# How many SRAM rows can share a bit line before leakage eats the read signal?

**Question.** I'm modelling one column of a low-leakage 40 nm SRAM at room temperature (300 K). The selected cell draws a read current $I$, and every unselected cell leaks $L$ from one of the two bit lines. I want the worst stored pattern to leave at least a fraction $f$ = 0.95 of the leakage-free differential slope. How many rows does that allow, how does the limit scale, and does it bind before the extra bit-line capacitance makes my read too slow? I plan on 256 rows, a sense voltage of 100 mV and 0.5 ns to develop it.

---

**Answer.** The leakage limit is

$$N\le N_f=1+(1-f)\frac{I}{L},$$

rounded down to an integer. For the model values below, the time budget binds first.

## Where the limit comes from

Take two floating bit lines, each of capacitance $C$, precharged to the cell's high voltage. Treat $I$ and $L$ as constant while the signal develops. An unselected cell then leaks from the line facing its low node; its other access transistor has no voltage across it.

Let $k$ of the $N-1$ unselected cells leak from the line opposite the one being read. They reduce the difference, while the other $N-1-k$ cells increase it:

$$D_k=\frac{I+(N-1-2k)L}{C}.$$

This falls with $k$, so the worst pattern has $k=N-1$:

$$D=\frac{I-(N-1)L}{C}.$$

The leakage-free slope at the same $C$ is $I/C$. Requiring $D\ge fI/C$, with $0<f<1$, gives $N_f$.

## What dimensional analysis says

The quantities $D,I,L,C$ involve two independent dimensions, current and voltage per time. They therefore form two dimensionless groups, $DC/I$ and $L/I$, joined by the pure number $N$. The calculation above supplies the function:

$$\frac{DC}{I}=1-x,\qquad x=(N-1)\frac{L}{I}.$$

The row limit is set by the given quantities $f$, $I$, $L$ and $C$. Among these, only $C$ contains voltage per time, so nothing can cancel it: the limit can depend on $f$ and $I/L$, but not on $C$. This remains true if $C$ grows with $N$, because both slopes are compared at the same row count.

## Small and large regimes

**Current ratio.** Set $\rho=(1-f)I/L$.

- For $\rho<1$, only the selected row fits.
- For $\rho\gg1$, $N_f=\rho(1+1/\rho)$, so the leading law is $N_f\approx\rho$ and its relative correction is $1/\rho$.
- The crossover is $\rho=1$, where the first unselected row is admitted.

Large $I$ and small $L$ are the same regime, since they enter as a ratio.

**Retained fraction.** As $f\to1$, $N_f\to1$, with correction $(1-f)I/L$. As $f\to0$, $N_f\to1+I/L$, with correction $-fI/L$. The two corrections are equal in size at $f=1/2$.

**Row count at fixed $C$.** The time to reach a sense voltage $V$ is

$$t=\frac{CV}{I-(N-1)L}=\frac{CV}{I}\,\frac1{1-x}.$$

For $x\ll1$, the delay factor is $1+x+x^2+\dots$. As $x\to1$ from below, it diverges as $1/(1-x)$. At $x=1/2$ leakage cancels half the read current and the delay doubles. Beyond $x=1$ the difference has the wrong sign.

**Capacitance.** At fixed currents, $D\propto1/C$ and $t\propto C$, while $N_f$ stays put.

## When capacitance grows with the rows

Write $C=C_0+cN$, with $C_0$ the fixed part and $c$ the contribution per row. Without leakage, the delay is

$$t_0=\frac{V(C_0+cN)}{I}.$$

With $n_0=C_0/c$, this is $(VC_0/I)(1+N/n_0)$ for few rows and $(VcN/I)(1+n_0/N)$ for many. The crossover is $N=n_0$.

Now restore leakage and impose $t\le T$. Solving for $N$ gives

$$N_T=\frac{T(I+L)-VC_0}{Vc+TL}=\frac{M\tau-n_0}{1+\tau},$$

where

$$M=1+\frac IL,\qquad \tau=\frac T{T_*},\qquad T_*=\frac{Vc}{L}.$$

At least one row fits if $T\ge V(C_0+c)/I$. The two limits of $\tau$ are:

- **Short budget or large sense voltage** ($\tau\ll1$, with $M\tau$ and $n_0$ held fixed): $N_T\approx(M\tau-n_0)(1-\tau)$. Capacitance sets the leading term, and leakage lowers it by a relative amount $\tau$.
- **Long budget or small sense voltage** ($\tau\gg1$): $N_T\approx M-(M+n_0)/\tau$. The limit approaches the row count at which the slope vanishes.

These regimes cross at $T=T_*$, where $N_T=(M-n_0)/2$.

Your design has to satisfy both $N\le N_f$ and $N\le N_T$. Setting $N_T=N_f$ gives the budget at which the binding condition changes:

$$T_f=T_*\left[\frac{1-f}{f}+\frac{(n_0+1)L}{fI}\right].$$

Below $T_f$ the delay condition is tighter; above it the slope condition is tighter.

## Sensitivity to threshold voltage

Suppose $L$ is subthreshold current of the access transistor at fixed drain voltage, so $L\propto e^{-V_t/(\eta\phi)}$ with $\phi=k_BT_{\rm abs}/q$. Here $T_{\rm abs}$ is absolute temperature, $q$ the elementary charge and $\eta$ the slope factor. Lower the threshold by $v$ while holding $I$ fixed:

$$N_f-1\;\longrightarrow\;(N_f-1)e^{-v/(\eta\phi)}.$$

For $v\ll\eta\phi$, the factor is $1-v/(\eta\phi)$. For $v\gg\eta\phi$, the allowance for unselected rows vanishes exponentially. The crossover scale is $v=\eta\phi$.

## Numbers for your column

I assumed $I$ = 25 µA, $L$ = 15 pA, $C_0$ = 15 fF, $c$ = 0.3 fF and $\eta$ = 1.4. The results belong to this model column, not to a measured chip.

| Quantity | Model result |
|---|---:|
| Rows allowed by the slope criterion | 83334 |
| Rows allowed by the 0.5 ns budget | 366 |
| Fraction of slope lost at 256 rows | 1.53 × 10⁻⁴ |
| Time to develop the signal at 256 rows | 0.367 ns |
| Budget $T_f$ where the binding condition changes | 105 ns |
| Capacitance–leakage crossover $T_*$ | 2 µs |

Your 256 rows meet both conditions. If you add rows, you hit the delay limit first.

The delay limit $N_T$ is compared here with the slope limit $N_f$ as the time budget $T$ varies, with $V$ = 100 mV, $f$ = 0.95 and the currents and capacitances held at the model values above. The two limits cross at $T_f$ = 105 ns, far beyond your 0.5 ns budget, where your 256 rows sit just below the delay curve. For budgets well above $T_*$ that curve flattens, as leakage rather than capacitance sets the limit.

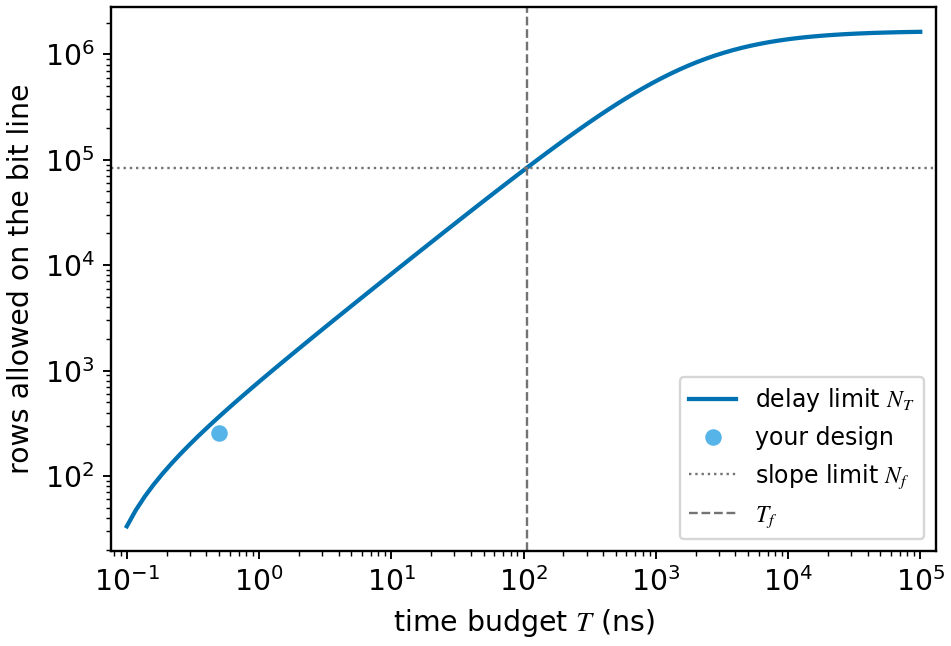

You can also turn the slope criterion around and ask how much leakage 256 rows tolerate:

$$L_{\max}=\frac{(1-f)I}{N-1}.$$

This gives 4.90 nA per unselected cell, or 327 times the assumed leakage. At 300 K, the corresponding threshold reduction is $\eta\phi\ln(L_{\max}/L)$ = 210 mV, with the read current held fixed.